# Appendix: Broadening of diffraction lines by basal faults in hexagonal close-packed metals

## A.1 Premises and conventions

The hexagonal cell has basal vectors $\mathbf a_1$ and $\mathbf a_2$ of length $a$, enclosing the angle $2\pi/3$, and an axis of length $c$ that spans two close-packed layers. The coordinate along this axis is $z$. Each layer is a two-dimensional lattice with translations $\mathbf R$ and one atom per mesh of area $S=\sqrt3\,a^2/2$, so the volume per atom is $v=Sc/2$.

Reciprocal vectors carry no factor $2\pi$: $\mathbf a_i\cdot\mathbf a_j^*=\delta_{ij}$, and the scattering vector has length $|\mathbf q|=2\sin\theta/\lambda$ at wavelength $\lambda$ and scattering angle $2\theta$. Reflections are written $hkl$, without the redundant index $-h-k$. The reciprocal lattice vector and the plane spacing $d$ are given by

$$\mathbf G=\mathbf g+\frac{l}{c}\,\hat{\mathbf z},\qquad \mathbf g=h\mathbf a_1^*+k\mathbf a_2^*,\qquad \frac1{d^2}=|\mathbf G|^2=\frac{4(h^2+hk+k^2)}{3a^2}+\frac{l^2}{c^2}. \tag{A1}$$

In close packing, layer $m$ is displaced sideways from layer $m-1$ by $\sigma_m\mathbf b$, where $\sigma_m=\pm1$ and $\mathbf b=(\mathbf a_1-\mathbf a_2)/3$. Since $3\mathbf b$ is a lattice translation, there are three layer positions A, B and C. The steps A→B, B→C and C→A have $\sigma=+1$, and the reverse steps have $\sigma=-1$. In the perfect hexagonal close-packed (hcp) crystal the signs alternate. The two kinds of basal fault disturb the alternation in different ways.

| Stack | Layers | Signs $\sigma_m$ |
|---|---|---|
| perfect | ABABABA | $+\,-\,+\,-\,+\,-$ |
| growth fault | ABABCBC | $+\,-\,+\,+\,-\,+$ |
| deformation fault | ABABCAC | $+\,-\,+\,+\,+\,-$ |

At a growth fault one sign is repeated, and the alternation continues from the repeated sign. At a deformation fault the whole crystal above one interlayer gap is translated so that the sign of that gap is reversed. The other signs stay as they were, because the layers above the gap move together.

The derivation rests on five premises.

1. **Geometry.** The layers are rigid and perfect. Their spacing is $c/2$ whether or not a fault is present, and each fault extends across the whole crystal.

2. **Statistics.** The signs are $\sigma_m=\tau_m\eta_m$. The sequence $\tau_m$ describes the stack as grown. It is a stationary Markov chain in which $\tau_{m+1}=\tau_m$ with the growth fault probability $\beta$, $\tau_{m+1}=-\tau_m$ with probability $1-\beta$, and each $\tau_m$ is $+1$ or $-1$ with probability $1/2$. The factors $\eta_m$ are independent of one another and of the $\tau_m$. Each is $-1$ with the deformation fault probability $\alpha$ and $+1$ otherwise. Both probabilities are counted per layer. They satisfy $0\le\alpha<1/2$ and $0\le\beta<1/2$ and are not both zero.

3. **Scattering.** The scattering is kinematic, and all sites scatter with the same amplitude $f$. Intensities are given in units of $|f|^2$.

4. **Shape.** A crystal is a convex region cut from the infinite faulted stack. All crystals have the same shape relative to their axes. The position of the region is uniformly distributed and independent of the fault sequence.

5. **Powder.** The crystals are randomly oriented and their intensities add. The lines are taken to be narrow: across a line, $|f|^2$ and the geometrical intensity factors are treated as constant, and near $\mathbf G$ the sphere $|\mathbf q|=\text{const}$ is replaced by a plane normal to $\mathbf G$.

## A.2 Intensity and layer correlation

The intensity of one crystal is a sum over ordered pairs of atoms,

$$\Bigl|\sum_j e^{2\pi i\,\mathbf q\cdot\mathbf r_j}\Bigr|^2=\sum_{j,j'}e^{2\pi i\,\mathbf q\cdot(\mathbf r_{j'}-\mathbf r_j)}.$$

Let $P(\mathbf r)$ be the mean density of atoms at the separation $\mathbf r$ from a given atom of the infinite stack, that atom included. A pair with separation $\mathbf r$ belongs to the crystal if its first atom lies both in the crystal and in a copy of the crystal shifted by $-\mathbf r$. Call the volume of this overlap $V(\mathbf r)$; it obeys $V(-\mathbf r)=V(\mathbf r)$. By premise 4 the overlap holds $V(\mathbf r)/v$ atoms on average, independently of the faults. The mean intensity is therefore

$$I(\mathbf q)=\frac1v\int V(\mathbf r)\,P(\mathbf r)\,e^{2\pi i\,\mathbf q\cdot\mathbf r}\,d^3r. \tag{A2}$$

The shape enters through $V$ and the faults enter through $P$.

Put the given atom at the origin, in layer $0$. Layer $m$ lies at $z=mc/2$ and is displaced sideways by $Q_m\mathbf b$, where $Q_0=0$ and $Q_m-Q_{m-1}=\sigma_m$. For $m>0$ this means $Q_m=\sigma_1+\dots+\sigma_m$. With $\mathbf r_\parallel$ the basal component of $\mathbf r$, and angle brackets for the average over fault sequences,

$$P(\mathbf r)=\sum_m\delta\!\left(z-\frac{mc}{2}\right)\Bigl\langle\sum_{\mathbf R}\delta(\mathbf r_\parallel-\mathbf R-Q_m\mathbf b)\Bigr\rangle .$$

The Poisson summation formula for the plane lattice reads $\sum_{\mathbf R}\delta(\mathbf r_\parallel-\mathbf R)=S^{-1}\sum_{h,k}e^{-2\pi i\,\mathbf g\cdot\mathbf r_\parallel}$. The displacement multiplies each term by $e^{2\pi iQ_m\mathbf g\cdot\mathbf b}$, and $\mathbf g\cdot\mathbf b=(h-k)/3$. Hence

$$P(\mathbf r)=\frac1S\sum_{h,k}e^{-2\pi i\,\mathbf g\cdot\mathbf r_\parallel}\sum_m J_m\,\delta\!\left(z-\frac{mc}{2}\right), \tag{A3}$$

with the layer correlation

$$J_m=\bigl\langle\omega^{Q_m}\bigr\rangle,\qquad \omega=e^{2\pi i(h-k)/3}. \tag{A4}$$

Two symmetries follow from premise 2. The chain is stationary, so $Q_{-m}$ has the distribution of $-Q_m$, and $J_{-m}=J_m^*$. Reversing every $\tau_m$ leaves the probability of a sequence unchanged, so $-Q_m$ has the distribution of $Q_m$, and $J_m$ is real. Together they give $J_{-m}=J_m$.

The Fourier transform of (A3) is confined to the rods $\mathbf q_\parallel=\mathbf g$ of reciprocal space. Write $q_z=\zeta/c$, so that $\zeta$ is a continuous version of the index $l$. Apart from the factor $1/S$, the intensity along the rod $hk$ is

$$Y(\zeta)=\sum_{m=-\infty}^{\infty}J_m\,e^{i\pi m\zeta}. \tag{A5}$$

## A.3 The selection rule

Let $n$ be an integer. If $h-k=3n$, then $\omega=1$. Every term in the average (A4) equals one, so

$$J_m=1\quad\text{for all }m\qquad(h-k=3n). \tag{A6}$$

The three layer positions scatter in phase on these rods, whatever their order. The sum (A5) is then the same as for the perfect crystal: it consists of delta functions at even $\zeta$ and has no intensity at odd $\zeta$. The faults change neither the position, nor the width, nor the weight of these reflections. This conclusion does not use the fault statistics of premise 2.

If $h-k=3n\pm1$, then $\omega=-\tfrac12\pm\tfrac{i\sqrt3}{2}$, and the phase $\omega^{Q_m}$ depends on the sequence. The next three sections treat this case.

## A.4 The correlation on the rods $h-k=3n\pm1$

**Average over deformation faults.** For $m\ge1$ the phase is the product $\prod_{j=1}^m\omega^{\tau_j\eta_j}$. At fixed $\tau_j$ the $\eta_j$ are independent, so each factor can be averaged separately. A gap with $\tau_j=+1$ contributes

$$u=(1-\alpha)\,\omega+\alpha\,\omega^*=-\frac12\pm\frac{i\sqrt3}{2}(1-2\alpha),$$

and a gap with $\tau_j=-1$ contributes $u^*$. For either sign,

$$u+u^*=-1,\qquad \gamma\equiv|u|^2=\frac14+\frac34(1-2\alpha)^2=1-3\alpha(1-\alpha). \tag{A7}$$

**Average over growth faults.** Order the two states as $\tau=+1,-1$ and define

$$U=\begin{pmatrix}u&0\\0&u^*\end{pmatrix},\qquad W=\begin{pmatrix}\beta&1-\beta\\1-\beta&\beta\end{pmatrix},\qquad \mathbf 1=\begin{pmatrix}1\\1\end{pmatrix}.$$

The matrix $W$ holds the transition probabilities of the chain. A sequence $\tau_1,\dots,\tau_m$ has the probability $\tfrac12W_{\tau_1\tau_2}\cdots W_{\tau_{m-1}\tau_m}$ and carries one diagonal element of $U$ for each gap. Summing over all sequences is a matrix multiplication:

$$J_m=\tfrac12\,\mathbf 1^{\mathsf T}(UW)^{m-1}U\,\mathbf 1=\tfrac12\,\mathbf 1^{\mathsf T}\,T^m\,\mathbf 1,\qquad T=UW. \tag{A8}$$

The second form uses $W\mathbf 1=\mathbf 1$ and holds for $m=0$ as well. The first two values are

$$J_0=1,\qquad J_1=\tfrac12(u+u^*)=-\tfrac12. \tag{A9}$$

**Eigenvalues.** By (A7), the trace and determinant of the transfer matrix $T$ are

$$\operatorname{tr}T=\beta(u+u^*)=-\beta,\qquad \det T=\gamma\,[\beta^2-(1-\beta)^2]=-(1-2\beta)\gamma .$$

Its eigenvalues $\rho$ therefore solve

$$\rho^2+\beta\rho-(1-2\beta)\gamma=0. \tag{A10}$$

Neither (A9) nor (A10) depends on the sign in $3n\pm1$, so the two families of rods have the same correlation. The product of the roots, $-(1-2\beta)\gamma$, is negative, because $\beta<1/2$ and $\gamma>1/4$. The coefficients are real, so there is one positive and one negative root. Write them as $\rho_e$ and $-\rho_o$:

$$\rho_e=\frac{\Delta-\beta}{2},\qquad \rho_o=\frac{\Delta+\beta}{2},\qquad \Delta=\sqrt{\beta^2+4(1-2\beta)\gamma}. \tag{A11}$$

Inserting (A7) gives two further forms of the discriminant,

$$\Delta^2=(2-\beta)^2-4\beta-12\alpha(1-\alpha)(1-2\beta)=(1-\beta)^2+3(1-2\beta)(1-2\alpha)^2. \tag{A12}$$

The first form shows that $\Delta<2-\beta$ in the range of premise 2. Thus $0<\rho_e\le\rho_o<1$, and the decay constants per layer,

$$\kappa_e=-\ln\rho_e,\qquad \kappa_o=-\ln\rho_o, \tag{A13}$$

are positive.

**Weights.** The eigenvalues are distinct, so $T$ can be diagonalised, and (A8) is a linear combination of their $m$th powers. With $J_{-m}=J_m$,

$$J_m=C_e\,e^{-\kappa_e|m|}+C_o\,(-1)^m\,e^{-\kappa_o|m|}. \tag{A14}$$

The values (A9) require $C_e+C_o=1$ and $C_e\rho_e-C_o\rho_o=-1/2$. By (A11) the second condition is $(C_e-C_o)\Delta-\beta=-1$. Therefore

$$C_e=\frac12\left(1-\frac{1-\beta}{\Delta}\right),\qquad C_o=\frac12\left(1+\frac{1-\beta}{\Delta}\right). \tag{A15}$$

The second form in (A12) gives $\Delta>1-\beta$, so both weights are positive. As $\alpha$ and $\beta$ tend to zero, $\Delta\to2$, $C_e\to1/4$ and $C_o\to3/4$. These limits equal the squared structure factor per atom of the perfect two-atom cell, $\cos^2\{\pi[(h-k)/3+l/2]\}$, for even and odd $l$ respectively.

## A.5 Separation into reflections and absence of a shift

On the layers, $|m|=2|z|/c$, so the exponentials in (A14) can be written as functions of $z$ and taken out of the sum over $m$ in (A3). Two combs of delta functions remain:

$$\sum_m\delta\!\left(z-\frac{mc}{2}\right)=\frac2c\sum_{l\ \text{even}}e^{-2\pi ilz/c},\qquad \sum_m(-1)^m\,\delta\!\left(z-\frac{mc}{2}\right)=\frac2c\sum_{l\ \text{odd}}e^{-2\pi ilz/c}.$$

The first is the Poisson formula for the period $c/2$. The second follows from it on multiplying by $e^{-2\pi iz/c}$, which equals $(-1)^m$ on layer $m$. The positive eigenvalue thus belongs to the reflections with even $l$, and the negative eigenvalue to those with odd $l$. With $v=Sc/2$, (A3) becomes a sum over reflections,

$$P(\mathbf r)=\frac1v\sum_{h,k,l}C\,e^{-2\kappa|z|/c}\,e^{-2\pi i\,\mathbf G\cdot\mathbf r}. \tag{A16}$$

The weight $C$ and the decay constant $\kappa$ of each term follow from (A6) and (A14).

| Reflection | $C$ | $\kappa$ |
|---|---|---|
| $h-k=3n$, $l$ even | $1$ | $0$ |
| $h-k=3n$, $l$ odd | $0$ | reflection absent |
| $h-k=3n\pm1$, $l$ even | $C_e$ | $\kappa_e$ |
| $h-k=3n\pm1$, $l$ odd | $C_o$ | $\kappa_o$ |

For $\kappa>0$ the transform of one term along $z$ is

$$\int_{-\infty}^{\infty}e^{-2\kappa|z|/c}\,e^{2\pi i(\zeta-l)z/c}\,dz=\frac c2\,\frac{2\kappa}{\kappa^2+\pi^2(\zeta-l)^2}.$$

The rod intensity can now be written in two ways, once from this integral and once by summing the geometric series in (A5):

$$Y(\zeta)=\sum_l\frac{2C\kappa}{\kappa^2+\pi^2(\zeta-l)^2}=\frac{C_e(1-\rho_e^2)}{1+\rho_e^2-2\rho_e\cos\pi\zeta}+\frac{C_o(1-\rho_o^2)}{1+\rho_o^2+2\rho_o\cos\pi\zeta}. \tag{A17}$$

Each reflection is a Lorentzian along the rod, with full width at half maximum $2\kappa/\pi$ in $\zeta$. It is centred on the integer $l$ because the eigenvalues are real: a phase factor $e^{i\pi m\zeta_0}$ with non-integer $\zeta_0$ in (A14) would be needed to move it. The whole rod obeys $Y(2l-\zeta)=Y(\zeta)$ for every integer $l$, so the overlapping tails of the neighbours add no asymmetry. The faults therefore shift no reflection along its rod, throughout the range of premise 2.

## A.6 Decay constants for small fault probabilities

To first order in $\alpha$ and $\beta$, the constant term of (A10) is $-(1-3\alpha-2\beta)$. Put $\rho=\pm(1-\kappa)$, with the upper sign for even $l$, and keep the linear terms:

$$(1-2\kappa)\pm\beta-(1-3\alpha-2\beta)=0,\qquad\text{so}\qquad 2\kappa=3\alpha+2\beta\pm\beta .$$

The part $3\alpha+2\beta$ comes from the determinant of $T$ and is common to both parities. The part $\pm\beta$ comes from the trace, which does not contain $\alpha$. The difference between even and odd $l$ is thus due to the growth faults.

The next order follows from (A11). Expanding the square root gives

$$\frac\Delta2=1-\frac32\alpha-\beta+\frac38\alpha^2+\frac32\alpha\beta-\frac38\beta^2+O_3,$$

where $O_3$ denotes terms of third and higher order in $\alpha$ and $\beta$. Subtracting or adding $\beta/2$ and using $-\ln(1-x)=x+x^2/2+\dots$ yields

$$\begin{aligned}2\kappa_e&=3\alpha+3\beta+\tfrac32\alpha^2+\tfrac32\alpha\beta+3\beta^2+O_3,\\ 2\kappa_o&=3\alpha+\beta+\tfrac32\alpha^2-\tfrac32\alpha\beta+\beta^2+O_3.\end{aligned} \tag{A18}$$

## A.7 The powder line of finite crystals

Insert (A16) into (A2). The contribution of one reflection is

$$I_{hkl}(\mathbf q)=\frac{C}{v^2}\int V(\mathbf r)\,e^{-2\kappa|z|/c}\,e^{2\pi i(\mathbf q-\mathbf G)\cdot\mathbf r}\,d^3r. \tag{A19}$$

Let $\mathbf e=d\,\mathbf G$ be the unit normal of the reflecting planes, and let $\psi$ be the acute angle between this normal and the hexagonal axis. By (A1),

$$\cos\psi=|\mathbf e\cdot\hat{\mathbf z}|=\frac{|l|\,d}{c}. \tag{A20}$$

Averaging over crystal orientations at fixed $|\mathbf q|$ is the same as averaging $I_{hkl}$ over a sphere in reciprocal space. By premise 5 the sphere is replaced by the plane $(\mathbf q-\mathbf G)\cdot\mathbf e=s$, where $s=2\sin\theta/\lambda-1/d$. Integrating the last exponential in (A19) over the two components of $\mathbf q$ in this plane gives a two-dimensional delta function, which sets the components of $\mathbf r$ normal to $\mathbf e$ to zero. What remains is an integral along the line $\mathbf r=L\mathbf e$, on which $|z|=|L|\cos\psi$. Normalised to unit area, the line profile is

$$p(s)=\int_{-\infty}^{\infty}A(L)\,e^{2\pi isL}\,dL,\qquad A(L)=\frac{V(L\mathbf e)}{V(0)}\,e^{-|L|/D_F}, \tag{A21}$$

with

$$\frac1{D_F}=\frac{2\kappa\cos\psi}{c}=2\kappa\,\frac{|l|\,d}{c^2}. \tag{A22}$$

A path of length $L$ along $\mathbf e$ crosses $2L\cos\psi/c$ layers, and each layer reduces the correlation by the factor $e^{-\kappa}$. The Fourier coefficient $A(L)$ is real, even and non-negative. Hence $p(s)$ is symmetric and has its maximum at $s=0$, the unshifted Bragg position.

For $l\ne0$ the replacement of the sphere by a plane gives the fault width correctly to first order in the fault probabilities. A point of the rod has $|\mathbf q|=(|\mathbf g|^2+\zeta^2/c^2)^{1/2}$, and expansion about $\zeta=l$ gives

$$|\mathbf q|-\frac1d=\frac{l\,d}{c^2}\,(\zeta-l)+\frac{d\sin^2\psi}{2c^2}\,(\zeta-l)^2+\dots \tag{A23}$$

The plane keeps the linear term. At the half-maximum points $\zeta-l=\pm\kappa/\pi$, the quadratic term is of second order in $\alpha$ and $\beta$.

Since $A(L)$ is a product, the profile is the convolution of a size profile with a fault profile. The latter is the transform of $e^{-|L|/D_F}$, namely the Lorentzian $2D_F/[1+(2\pi sD_F)^2]$, whose full width at half maximum in $s$ is $1/(\pi D_F)$. A small step in $s$ equals $\cos\theta/\lambda$ times the step in $2\theta$, so on the scale of $2\theta$ this width is

$$\Gamma_F=\frac{\lambda}{\pi D_F\cos\theta}. \tag{A24}$$

## A.8 The effective size

The effective size is defined by the initial slope of the Fourier coefficient,

$$\frac1{D_{\rm eff}}=-\left.\frac{dA}{dL}\right|_{L\to0^+}. \tag{A25}$$

To find the slope of the size factor, divide the crystal into thin columns parallel to $\mathbf e$. The crystal is convex, so each column is a single segment, of length $\Lambda$ say. A shift by $L$ along the column leaves an overlap of length $\max(\Lambda-|L|,0)$. Thus

$$V(L\mathbf e)=\int\max(\Lambda-|L|,0)\,dS_\perp,$$

where the integral runs over the projection of the crystal along $\mathbf e$, of area $S_\perp$. As $L\to0^+$ every column contributes the slope $-1$, so the slope of $V$ is $-S_\perp$. The size factor therefore starts as $1-|L|/D$, where

$$D=\frac{V(0)}{S_\perp} \tag{A26}$$

is the mean column length along the normal of the reflecting planes. Both factors in (A21) equal one at $L=0$, so their slopes add: $1/D_{\rm eff}=1/D+1/D_F$.

A powder line collects the reflections that share $h^2+hk+k^2$ and $|l|$. The identity $h^2+hk+k^2=(h-k)^2+3hk$ shows that $h-k$ is divisible by 3 either for all of them or for none. They therefore share $C$, $\kappa$ and $D_F$. The sum rule for the slopes holds for the whole line, with $1/D$ averaged over its members.

Inserting the linear terms of (A18) into (A22) gives the result. Under premises 1 to 5 and to first order in $\alpha$ and $\beta$, the lines are unshifted and

$$\boxed{\;\frac1{D_{\rm eff}}=\begin{cases}\dfrac1D, & h-k=3n,\\[2ex] \dfrac1D+(3\alpha+3\beta)\,\dfrac{|l|\,d}{c^2}, & h-k=3n\pm1,\ l\text{ even},\\[2ex] \dfrac1D+(3\alpha+\beta)\,\dfrac{|l|\,d}{c^2}, & h-k=3n\pm1,\ l\text{ odd}.\end{cases}\;} \tag{A27}$$

The lines with $h-k=3n$ keep their size broadening and gain none from the faults. With the sphere replaced by a plane (premise 5), the lines with $l=0$ have no fault term even when $h-k=3n\pm1$, because their rods are parallel to that plane and the linear term of (A23) vanishes.

The two probabilities can be separated with one even and one odd line of the broadened class, both with $l\ne0$. For each line form $y=(1/D_{\rm eff}-1/D)\,c^2/(|l|d)$. Then $y_e=3\alpha+3\beta$ and $y_o=3\alpha+\beta$, so that

$$\alpha=\frac{3y_o-y_e}{6},\qquad \beta=\frac{y_e-y_o}{2}. \tag{A28}$$

To this order the ratio $y_e/y_o$ lies between 1, its value for deformation faults alone, and 3, its value for growth faults alone.

## A.9 Illustration: a model of ε martensite in an Fe–Mn alloy

Consider a model of hcp ε martensite in which the iron and manganese sites have one common scattering amplitude. All its parameters are assumed, and the results are those of the model. The assumed lattice constants are $a$ = 0.255 nm and $c$ = 0.41 nm, and the assumed fault probabilities are $\alpha$ = 0.02 and $\beta$ = 0.01. The crystals are circular plates parallel to the basal plane, of assumed thickness $t$ = 40 nm and assumed diameter $w$ = 200 nm. The X-ray wavelength is $\lambda$ = 0.179 nm.

A plate has the volume $\pi w^2t/4$. Its projection along $\mathbf e$ has the area $(\pi w^2/4)\cos\psi+wt\sin\psi$. By (A26),

$$\frac1D=\frac{\cos\psi}{t}+\frac{4\sin\psi}{\pi w}. \tag{A29}$$

Equations (A11) and (A15) give $\rho_e$ = 0.9554, $\rho_o$ = 0.9654, $C_e$ = 0.242 and $C_o$ = 0.758. The unexpanded decay constants (A13) are $2\kappa_e$ = 0.0912 and $2\kappa_o$ = 0.0704. Their first-order values are $3\alpha+3\beta$ = 0.0900 and $3\alpha+\beta$ = 0.0700.

The table lists $D$ from (A29), then $D_{\rm eff}$ from (A27), then $D_{\rm eff}$ with the unexpanded $\kappa$ in (A22). The last column is the first-order fault width (A24).

| $hkl$ | Class of $h-k$ | $d$ (nm) | $D$ (nm) | $D_{\rm eff}$, first order (nm) | $D_{\rm eff}$, unexpanded (nm) | $\Gamma_F$ (degrees) |
|---|---|---|---|---|---|---|
| 002 | $3n$ | 0.205 | 40 | 40 | 40 | 0 |
| 110 | $3n$ | 0.128 | 157 | 157 | 157 | 0 |
| 112 | $3n$ | 0.108 | 53.7 | 53.7 | 53.7 | 0 |
| 100 | $3n+1$ | 0.221 | 157 | 157 | 157 | 0 |
| 101 | $3n+1$ | 0.194 | 57.3 | 10.2 | 10.1 | 0.298 |
| 102 | $3n+1$ | 0.150 | 44.1 | 5.45 | 5.38 | 0.654 |
| 103 | $3n+1$ | 0.116 | 40.6 | 5.89 | 5.86 | 0.743 |

The lines 112 and 102 have the same $l$ and belong to different classes. The faults leave 112 unchanged and reduce the effective size of 102 by a factor of 8.10. The line 102 has a smaller effective size than 103, although its factor $|l|d/c^2$ is smaller, because growth faults enter with the coefficient 3 for even $l$ and 1 for odd $l$. The largest relative difference between the two columns of $D_{\rm eff}$ occurs for 102 and is 1.2 %.

The analysis can be reversed by treating the unexpanded column as data. The unbroadened lines fix the shape: by (A29), 002 gives $D_{\rm eff}=t$ and 110 gives $D_{\rm eff}=\pi w/4$. With the size term subtracted, 102 and 101 give $y_e$ = 0.0912 and $y_o$ = 0.0704. The first-order formulas (A28) then return $\alpha$ = 0.0200 and $\beta$ = 0.0104, against the assumed 0.02 and 0.01; the differences come from the higher-order terms of (A18).

The plot below shows the size of these terms by comparing the unexpanded $2\kappa_e$ and $2\kappa_o$ of (A13) with their first-order values as $\beta$ is varied at fixed $\alpha$ = 0.02. The two decay constants coincide at $\beta=0$, and growth faults separate them, with $2\kappa_e$ rising about three times as fast as $2\kappa_o$. The first-order lines lie close to the unexpanded curves at the assumed $\beta$ = 0.01 and fall increasingly below them at larger $\beta$, more so for even $l$.

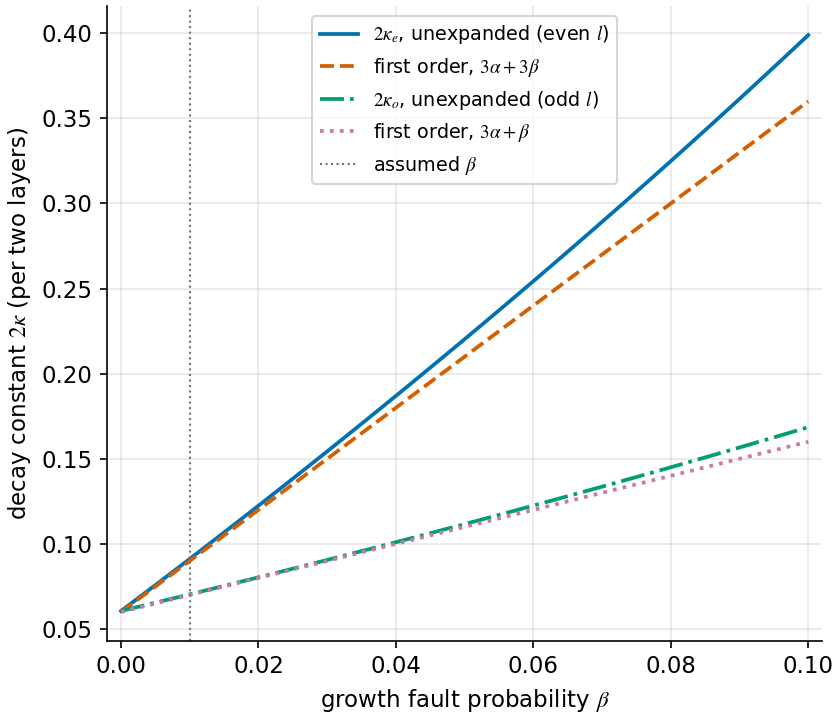

The thickness term of (A29) can be written as $(c/t)\,|l|d/c^2$, which contains the same factor $|l|d/c^2$ as the fault term. If it were not subtracted, it would add $c/t$ to both $y_e$ and $y_o$. By (A28) this would leave $\beta$ unchanged and raise the apparent $\alpha$ by $c/(3t)$ = 0.0034. The line 002, which responds to the thickness and by the selection rule not to the faults, separates the two contributions.